# Survival of anions through a plasma clustering ladder

In the model treated here, a silicon hydride anion becomes a particle only if it completes a given series of radical additions before it is lost. This appendix derives the flux that completes the series and its sensitivity to the loss rate.

## Premises and notation

A cluster is labelled by its number $s$ of silicon atoms. The ladder starts at SiH$_3^-$, with $s=1$, and each rung is the addition of one silylene radical:

$$\mathrm{Si}_s\mathrm{H}_{2s+1}^-+\mathrm{SiH}_2\;\rightarrow\;\mathrm{Si}_{s+1}\mathrm{H}_{2s+3}^- .$$

The model rests on five premises.

1. The plasma is uniform over the volume considered, and $N_s(t)$ is the number of clusters of size $s$ per volume.
2. Seeds with $s=1$ are injected at a constant rate $J_1$ per volume.
3. Every cluster adds a radical at the rate $a=kn$, where $k$ is the effective coefficient for a completed addition and $n$ is the constant radical density.
4. Every cluster leaves the ladder at the rate $w$ and does not return. If several independent processes remove clusters, $w$ is the sum of their rates.
5. Both $a$ and $w$ are independent of size and time. Clusters neither fragment to smaller rungs nor merge with one another.

The flux $J_{s+1}=aN_s$ is the number of clusters per volume and time that pass from size $s$ to size $s+1$. After $m$ additions a seed has size $m+1$, so the flux sought is $J_{m+1}$.

## The steady flux

Each population gains from the rung below and loses by addition and removal:

$$\frac{dN_1}{dt}=J_1-(a+w)N_1,\qquad
\frac{dN_s}{dt}=aN_{s-1}-(a+w)N_s\quad(s\ge2). \tag{1}$$

With the definition of the flux, both equations take the form $dN_s/dt=J_s-(a+w)N_s$. In the steady state the left side vanishes, and therefore

$$N_s=\frac{J_s}{a+w},\qquad J_{s+1}=aN_s=\frac{a}{a+w}\,J_s. \tag{2}$$

The factor $p=a/(a+w)$ is the probability that addition comes before loss. It is the same on every rung, so applying (2) $m$ times, starting from $J_1$, gives

$$\boxed{J_{m+1}=J_1\left(\frac{kn}{kn+w}\right)^m} \tag{3}$$

Larger clusters do not feed back to smaller ones, so (3) does not depend on what happens above size $m+1$.

The steady populations also follow. Summing the geometric series over the first $m$ sizes gives

$$\sum_{s=1}^{m}N_s=\frac{J_1}{a+w}\,\frac{1-p^m}{1-p}
=\frac{J_1}{w}\left(1-p^m\right), \tag{4}$$

because $1-p=w/(a+w)$. Multiplied by $w$, this is the balance of the ladder: the injected flux that does not reach size $m+1$ is lost on the way. If the ladder continues indefinitely with the same rates, $p^m\to0$ and the total population is $J_1/w$.

## Approach to the steady state

The time-dependent solution shows that the ladder reaches this steady state. Let a pulse of one seed per volume enter an empty ladder at $t=0$. Its population on rung $s$ is

$$g_s(t)=\frac{(at)^{s-1}}{(s-1)!}\,e^{-(a+w)t}. \tag{5}$$

For $s=1$ this is the decay of the seeds from $g_1(0)=1$. For $s\ge2$, differentiating the power gives $a g_{s-1}$ and differentiating the exponential gives $-(a+w)g_s$, as (1) requires; also $g_s(0)=0$.

Equations (1) are linear, so constant injection beginning at $t=0$ is a superposition of such pulses:

$$J_{m+1}(t)=aJ_1\int_0^t g_m(\tau)\,d\tau .$$

The substitution $v=(a+w)\tau$ turns this into

$$J_{m+1}(t)=J_1\,p^m\,\frac{1}{(m-1)!}\int_0^{(a+w)t}v^{m-1}e^{-v}\,dv. \tag{6}$$

As $t\to\infty$ the integral tends to $(m-1)!$, and (6) tends to (3).

The passage times of the clusters that complete $m$ additions are distributed in proportion to $\tau^{m-1}e^{-(a+w)\tau}$. Their mean is the ratio of two gamma integrals:

$$\bar\tau=\frac{m!/(a+w)^{m+1}}{(m-1)!/(a+w)^m}=\frac{m}{a+w}. \tag{7}$$

## Sensitivity to loss

Define the loss ratio $x=w/(kn)$ and the survival $S=J_{m+1}/J_1$. Equation (3) becomes

$$S=(1+x)^{-m},\qquad \ln S=-m\ln(1+x). \tag{8}$$

At fixed $x>0$, survival decreases exponentially with the number of additions. Its dependence on the loss rate follows from the logarithmic sensitivity at fixed $J_1$, $kn$ and $m$:

$$E=-\frac{\partial\ln J_{m+1}}{\partial\ln w}
=-x\frac{d\ln S}{dx}=\frac{mx}{1+x}. \tag{9}$$

A small fractional increase in $w$ thus produces a fractional decrease in flux $E$ times as large. The condition $E>1$ is equivalent to $(m-1)x>1$.

To find when the dependence on $w$ is exponential, write $\ln(1+x)=\int_0^x du/(1+u)$. For $u\ge0$ the integrand satisfies $1-u\le1/(1+u)\le1$, since $(1-u)(1+u)=1-u^2\le1$. Integration gives

$$x-\frac{x^2}{2}\le\ln(1+x)\le x .$$

Multiplying by $-m$ and exponentiating reverses the order of the bounds:

$$e^{-mx}\le S\le e^{-mx}\,e^{mx^2/2}. \tag{10}$$

Hence, when $mx^2/2\ll1$,

$$J_{m+1}\simeq J_1\exp\left(-\frac{mw}{kn}\right). \tag{11}$$

In a long ladder with $q=mw/(kn)$ held fixed, $mx^2/2=q^2/(2m)$ tends to zero, so $S\to e^{-q}$ and $E\to q$. In this limit $q=1$ marks the point beyond which the flux falls by a larger fraction than a small fractional rise in loss. At the opposite limit, $x\gg m$, equation (8) gives $S\simeq x^{-m}$, a power law in $w$ with exponent $-m$.

For a finite change from $w$ to $\lambda w$, with the other quantities fixed, (8) gives

$$\frac{J_{m+1}(\lambda w)}{J_{m+1}(w)}=\left(\frac{1+x}{1+\lambda x}\right)^m. \tag{12}$$

## Illustration: anions in a silane capacitively coupled plasma

Consider a model discharge in which neutralisation by singly charged positive ions is the sole loss of anions. Then $w=k_+n_+$, where $k_+$ is the neutralisation coefficient and $n_+$ the positive-ion density. All input values in the table are assumed parameters of this model.

| Assumed quantity | Value |
|---|---|
| Addition coefficient $k$ | 10⁻⁹ cm³/s |
| Silylene density $n$ | 10¹² cm⁻³ |
| Neutralisation coefficient $k_+$ | 10⁻⁷ cm³/s |
| Positive-ion density $n_+$ | 10⁹ cm⁻³ |
| Seed injection $J_1$ | 5 × 10¹⁰ cm⁻³ s⁻¹ |
| Additions to the particle threshold $m$ | 40 |

The threshold cluster has 41 silicon atoms. The two rates are

- addition: $kn=$ 1000 s⁻¹;
- loss: $w=k_+n_+=$ 100 s⁻¹.

Their ratio is $x=$ 0.100, and $mw/(kn)=$ 4. Equation (3) then gives a survival $S=$ 0.0221 and a particle birth rate

$J_{m+1}=$ 1.10 × 10⁹ cm⁻³ s⁻¹.

The exponential form (11) would give a survival of 0.0183. The exact value exceeds it by a factor of 1.21, within the bound $e^{mx^2/2}=$ 1.22 from (10).

The loss ratio $x$ is varied in the figure at fixed $m=$ 40, which compares the exact survival (8) with the exponential form (11) on a logarithmic scale. The curves nearly coincide at small $x$, and the exponential form falls increasingly below the exact survival as $x$ grows. The vertical line marks the model discharge at $x=$ 0.100, where the two are still close.

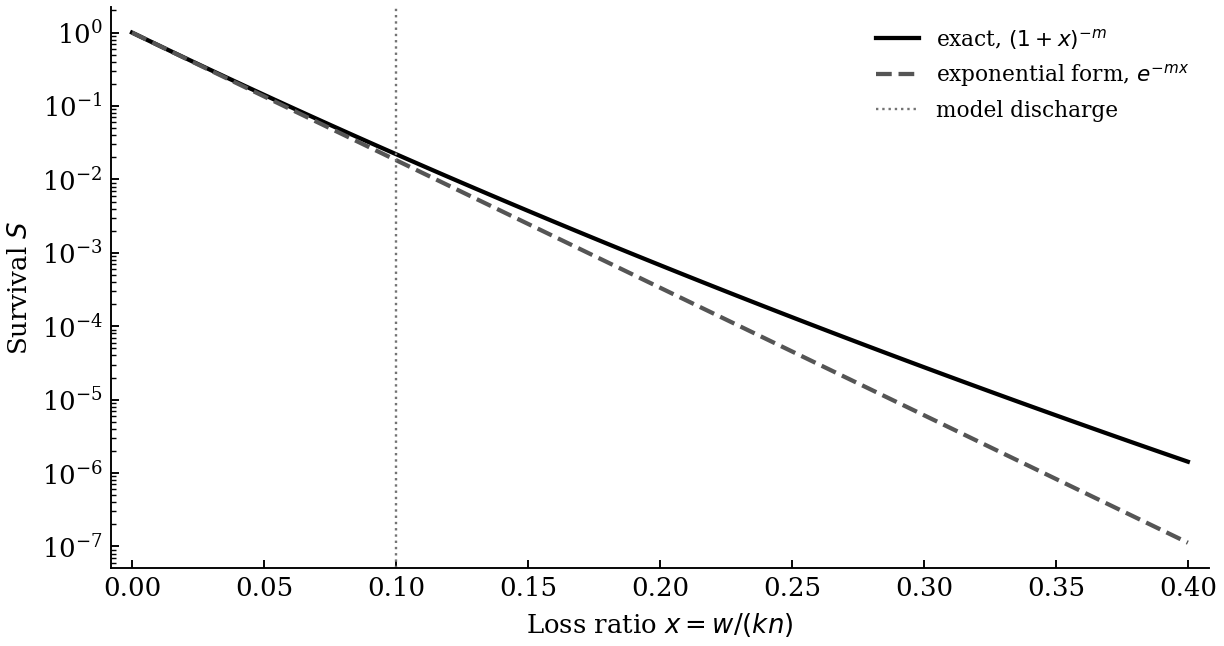

The mean passage time (7) is 36.4 ms. By (6), at 3/2 of this time after injection begins in an empty ladder, the flux has reached 99.7 percent of its steady value.

The assumed densities are compatible with quasineutrality. Even if the ladder continues indefinitely, its total anion density is $J_1/w=$ 5.00 × 10⁸ cm⁻³. This is below $n_+$, and electrons at a density of 5.00 × 10⁸ cm⁻³ supply the remaining negative charge.

The sensitivity (9) is $E=$ 3.64. Now let the positive-ion density double while $J_1$, $k$, $n$ and $k_+$ stay fixed. The loss rate doubles, and (12) with $\lambda=2$ gives a new birth rate of 3.40 × 10⁷ cm⁻³ s⁻¹. Doubling the loss therefore reduces particle birth in this model by a factor of 32.5.